# Cu ions between two lines: why does the cathode field rise before the ions arrive?

**Question.** Two parallel Cu lines are separated by 30 nm of porous SiCOH and biased at 3 V. The liner of the positive line has failed, so I treat that line as an unlimited source of Cu ions. With a constant ion mobility $\mu$ and no diffusion, I am told that the field at the negative line grows as

$$E_c(t)=\frac{V/d}{1-\mu Vt/(2d^2)}$$

until the first ions arrive, and that they arrive at 0.787 times $d^2/(\mu V)$, when the field is 1.65 times $V/d$. How do these results follow, and what do they give for my gap?

---

**Answer.** The fixed voltage ties the current to the square of the cathode field. Ahead of the ions, the same current is pure displacement current. Equating the two expressions gives a differential equation for the cathode field alone. Its solution then gives the motion of the ion front.

## 1. Premises and conventions

The facing sidewalls are treated as infinite parallel planes, with the anode at $x=0$ and the cathode at $x=d$. All quantities depend on $x$ and $t$. The field $E$ and the current density $J$ are positive when they point from anode to cathode. The further premises are:

1. The dielectric has a constant permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. Its charge density $\rho\ge 0$ comes from the injected Cu ions alone. There is no trapping, no electron current and no fixed charge.
2. The ions drift with velocity $\mu E$, where $\mu$ is independent of field, position and time. Diffusion is left out.
3. The gap contains no ions before $t=0$. At $t=0$ the voltage steps from zero to $V$ and stays there:
$$\int_0^d E(x,t)\,dx=V .$$
4. The anode is an unlimited source. It supplies the charge needed to hold $E(0,t)=0$ for $t>0$, and ions enter with unbounded density. The electrode surfaces stay in place.

The failed liner enters through premise 4. An unbounded density at the anode is compatible with a finite current, because the drift velocity there is zero.

## 2. The current is the same at every position

Gauss's law and conservation of ion charge read

$$\varepsilon\frac{\partial E}{\partial x}=\rho,\qquad
\frac{\partial\rho}{\partial t}+\frac{\partial}{\partial x}(\rho\mu E)=0 .$$

Inserting the first equation into the time derivative of the second gives

$$\frac{\partial}{\partial x}\left(\varepsilon\frac{\partial E}{\partial t}+\rho\mu E\right)=0 .$$

The bracket, displacement current plus ion current, therefore depends on time alone. Call it $J(t)$. Replacing $\rho$ by Gauss's law gives

$$J(t)=\varepsilon\left(\frac{\partial E}{\partial t}+\mu E\frac{\partial E}{\partial x}\right). \tag{1}$$

## 3. The field has no jump at the ion front

The next step integrates equation (1) across the gap, so it has to be known whether $E$ jumps anywhere. Follow an ion that moves with velocity $\mu E$. Along its path, charge conservation gives

$$\frac{d\rho}{dt}=-\mu\rho\frac{\partial E}{\partial x}=-\frac{\mu\rho^2}{\varepsilon}
\quad\Longrightarrow\quad
\frac{d}{dt}\left(\frac1\rho\right)=\frac{\mu}{\varepsilon}.$$

An ion that enters at time $t_0$ starts with $1/\rho=0$ by premise 4. Hence

$$\rho=\frac{\varepsilon}{\mu(t-t_0)} . \tag{2}$$

This density is finite for every ion that entered before the present moment. A jump in $E$ would need a sheet of infinite density, so $E$ is continuous inside the gap for $t>0$. At the front the density drops from $\varepsilon/(\mu t)$ to zero, which gives the field a kink but no jump.

## 4. The voltage fixes the current

Integrate equation (1) from anode to cathode. Because $E$ is continuous, the moving kink adds no term when the time derivative is taken outside the integral:

$$Jd=\varepsilon\frac{d}{dt}\int_0^dE\,dx+\frac{\varepsilon\mu}{2}\left[E(d,t)^2-E(0,t)^2\right].$$

The first term vanishes because the voltage is constant. The anode field is zero. With $E_c(t)=E(d,t)$,

$$J(t)=\frac{\varepsilon\mu E_c(t)^2}{2d}. \tag{3}$$

The derivation of equation (3) did not use the position of the front.

## 5. The cathode field before arrival

Let $X(t)$ be the position of the leading ions. For $X<x\le d$ there is no charge, so $\partial E/\partial x=0$ and the field equals $E_c(t)$ throughout that region. No ion current flows there, and equation (1) reduces to

$$J(t)=\varepsilon\frac{dE_c}{dt}. \tag{4}$$

Equating (3) and (4) gives

$$\frac{dE_c}{dt}=\frac{\mu E_c^2}{2d}. \tag{5}$$

The initial value follows from the voltage. Since $\rho\ge0$, the field increases with $x$ and lies between $0$ and $E_c$ in the charged region. The voltage therefore obeys

$$E_c(d-X)\le V\le E_cd .$$

As $t\to0^+$ the front position $X$ tends to zero, and both bounds force $E_c\to V/d$.

Now separate the variables in equation (5):

$$-\frac{d}{dt}\left(\frac1{E_c}\right)=\frac{\mu}{2d}
\quad\Longrightarrow\quad
\frac1{E_c(t)}=\frac dV-\frac{\mu t}{2d}.$$

Taking the reciprocal gives

$$\boxed{E_c(t)=\frac{V/d}{1-\mu Vt/(2d^2)}}\qquad(0<t\le t_1), \tag{6}$$

where $t_1$ is the arrival time, found next.

## 6. The arrival time

The leading ions feel the field at $x=X$, which by continuity is $E_c$. Thus $dX/dt=\mu E_c$ with $X(0)=0$. Define

$$u(t)=1-\frac{\mu Vt}{2d^2},\qquad dt=-\frac{2d^2}{\mu V}\,du .$$

Then

$$X(t)=\int_0^t\frac{\mu V}{d\,u(t')}\,dt'=-2d\int_1^{u(t)}\frac{du'}{u'}=-2d\ln u(t). \tag{7}$$

The front reaches the cathode when $X=d$, so $u(t_1)=e^{-1/2}$. It follows that

$$\boxed{t_1=2\left(1-e^{-1/2}\right)\frac{d^2}{\mu V}},\qquad
\boxed{E_c(t_1)=e^{1/2}\,\frac Vd}. \tag{8}$$

The numerical factors are 0.787 for the time and 1.65 for the field. Since $u$ is still positive at $t_1$, the zero of the denominator in equation (6) is not reached.

Eliminating time between (6) and (7) gives

$$E_c=\frac Vd\,e^{X/(2d)} .$$

The field enhancement is thus set by the fraction of the gap that the front has crossed. Mobility sets how soon a given enhancement is reached. Permittivity cancels from both boxed results in (8).

In the undisturbed field $V/d$, an ion would need $d^2/(\mu V)$ to cross. The rising field shortens this time by 21.3 percent.

## 7. The field behind the front, and a check of the voltage

The solution can be completed and tested against premise 3. Along an ion path, the bracket in equation (1) is the rate of change of the field felt by that ion. Equations (1) and (4) therefore give

$$\left.\frac{dE}{dt}\right|_{\text{ion}}=\frac J\varepsilon=\frac{dE_c}{dt}.$$

Every ion sees its local field rise at the same rate as the cathode field. There are two groups of ions.

**Ions released at $t=0$.** At $t=0^+$ they lie in a layer of zero thickness, across which the field runs from $0$ to $V/d$. An ion that starts with field $s$ in this range later has

$$E=E_c(t)-\frac Vd+s,\qquad x=X(t)-\mu\left(\frac Vd-s\right)t .$$

Eliminating $s$ gives a linear profile,

$$E(x,t)=E_c(t)-\frac{X(t)-x}{\mu t},\qquad X-\frac{\mu Vt}{d}\le x\le X. \tag{9}$$

**Ions released at $t_0>0$.** They start with zero field at the anode, so

$$E=E_c(t)-E_c(t_0),\qquad x=X(t)-X(t_0)-\mu E_c(t_0)(t-t_0). \tag{10}$$

At fixed $t$, differentiation gives

$$\frac{\partial x}{\partial t_0}=-\mu\frac{dE_c(t_0)}{dt_0}(t-t_0)<0\quad(t_0<t).$$

Later ions therefore lie behind earlier ones, and no paths cross. Dividing $\partial E/\partial t_0$ by $\partial x/\partial t_0$ gives $\partial E/\partial x=1/[\mu(t-t_0)]$, in agreement with equation (2).

Now add the voltages. Write $u=u(t)$ and $w=u(t_0)$. The later ions occupy the region next to the anode and contribute

$$\frac{V_{\text{later}}}{V}=\int_u^1\left(\frac1u-\frac1w\right)\frac{2(w-u)}{w^2}\,dw
=\frac2u\left(-\ln u-\frac32+2u-\frac{u^2}{2}\right).$$

The linear region has width $\mu Vt/d=2d(1-u)$ and mean field $(V/d)(1/u-1/2)$. It contributes

$$\frac{V_{\text{linear}}}{V}=2(1-u)\left(\frac1u-\frac12\right)
=\frac2u\left(1-\frac{3u}{2}+\frac{u^2}{2}\right).$$

The empty region has width $d-X=d(1+2\ln u)$ and contributes

$$\frac{V_{\text{empty}}}{V}=\frac{1+2\ln u}{u}
=\frac2u\left(\frac12+\ln u\right).$$

In the sum, the logarithms, the constants and the squares cancel. What remains is $(2/u)(u/2)=1$. The constructed field therefore carries the applied voltage at every time up to arrival.

Position $x$ runs from anode to cathode in the plot of the field $E(x,t)$, with $V$, $d$ and $\mu$ held fixed and one curve for each quarter of the arrival time $t_1$. Before arrival, each curve has a kink at the ion front and is flat from there to the cathode. The area under every curve is the same, so the low field near the anode is made up by a higher field ahead of the ions, and the cathode field rises before they arrive.

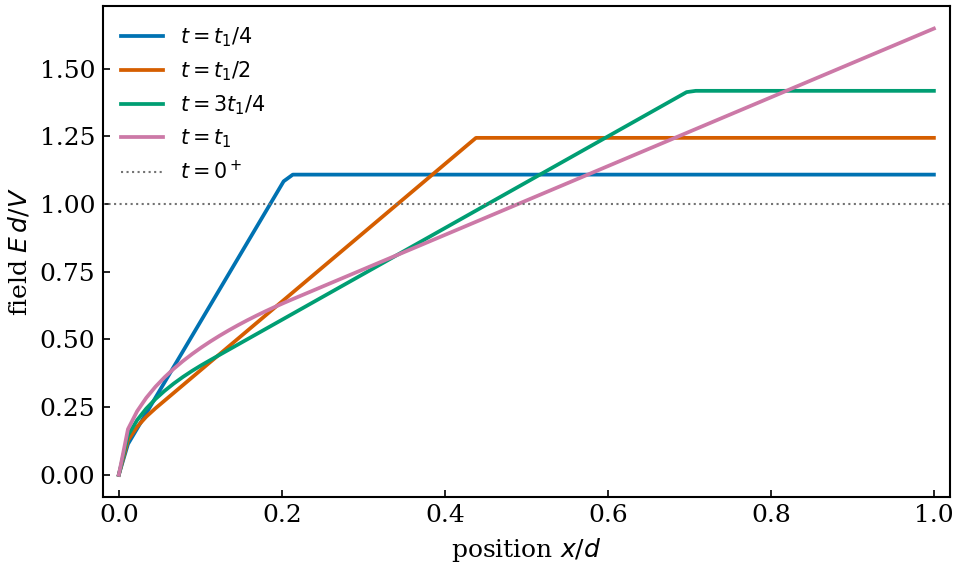

## 8. Why the rise stops at arrival

Add the premise that the cathode removes ions from the dielectric as they arrive. Equation (3) still holds, but the current at the cathode now has an ion part:

$$\varepsilon\frac{dE_c}{dt}=J-\rho(d,t)\,\mu E_c .$$

Just after arrival, equation (2) gives $\rho(d,t_1^+)=\varepsilon/(\mu t_1)$. With equation (3),

$$\left.\frac{dE_c}{dt}\right|_{t_1^+}=E_c(t_1)\left(\frac{\mu E_c(t_1)}{2d}-\frac1{t_1}\right).$$

In units of $\mu V/d^2$, the first term in the bracket is 0.824 and the second is 1.27. The derivative is negative, so the cathode field has a local maximum at $t_1$.

The steady state gives a reference value. With $\partial E/\partial t=0$ and $E(0)=0$, equation (1) integrates to

$$E(x)=\sqrt{\frac{2Jx}{\varepsilon\mu}} .$$

The voltage condition then gives

$$V=\frac23d\,E(d)\quad\Longrightarrow\quad E(d)=\frac{3V}{2d},\qquad
J=\frac98\,\frac{\varepsilon\mu V^2}{d^3}.$$

The field at arrival thus exceeds the steady cathode field. By equation (3), the current at arrival is 1.21 times the steady current.

## 9. Numbers for the gap

Take $d=$ 30 nm and $V=$ 3 V. The porous SiCOH is represented by a model dielectric with an assumed relative permittivity of 2.5 and an assumed Cu ion mobility of 10⁻¹⁶ cm²/(V s). The times and currents below belong to this model.

The initial field is

$$E_c(0^+)=\frac Vd,$$

which is 0.100 V/nm. Equation (8) gives an arrival time of 2.36 × 10⁴ s, or 6.56 hours. At that moment the cathode field is 0.165 V/nm.

Equations (3), (6) and (7) give the course of the transient:

| $t/t_1$ | Front position $X$ (nm) | Cathode field $E_c$ (V/nm) | $J(t)/J(0^+)$ |
|---|---:|---:|---:|
| $0^+$ | 0 | 0.100 | 1 |
| 1/4 | 6.21 | 0.111 | 1.23 |
| 1/2 | 13.1 | 0.124 | 1.55 |
| 3/4 | 21.0 | 0.142 | 2.01 |
| 1 | 30 | 0.165 | 2.72 |

The initial current density after the capacitor has charged is $J(0^+)=\varepsilon\mu V^2/(2d^3)$, or 3.69 × 10⁻¹² A/cm². At arrival it has grown to 1.00 × 10⁻¹¹ A/cm².

Gauss's law also gives the ion charge in the gap at arrival. Since the anode field is zero, the charge per area is $\varepsilon E_c(t_1)$. With an assumed charge number of 1 per Cu ion, this corresponds to 2.28 × 10¹² ions per cm².

For this gap, the ions raise the cathode field from 0.100 to **0.165 V/nm** at the moment the first of them arrive, while the applied voltage stays at 3 V.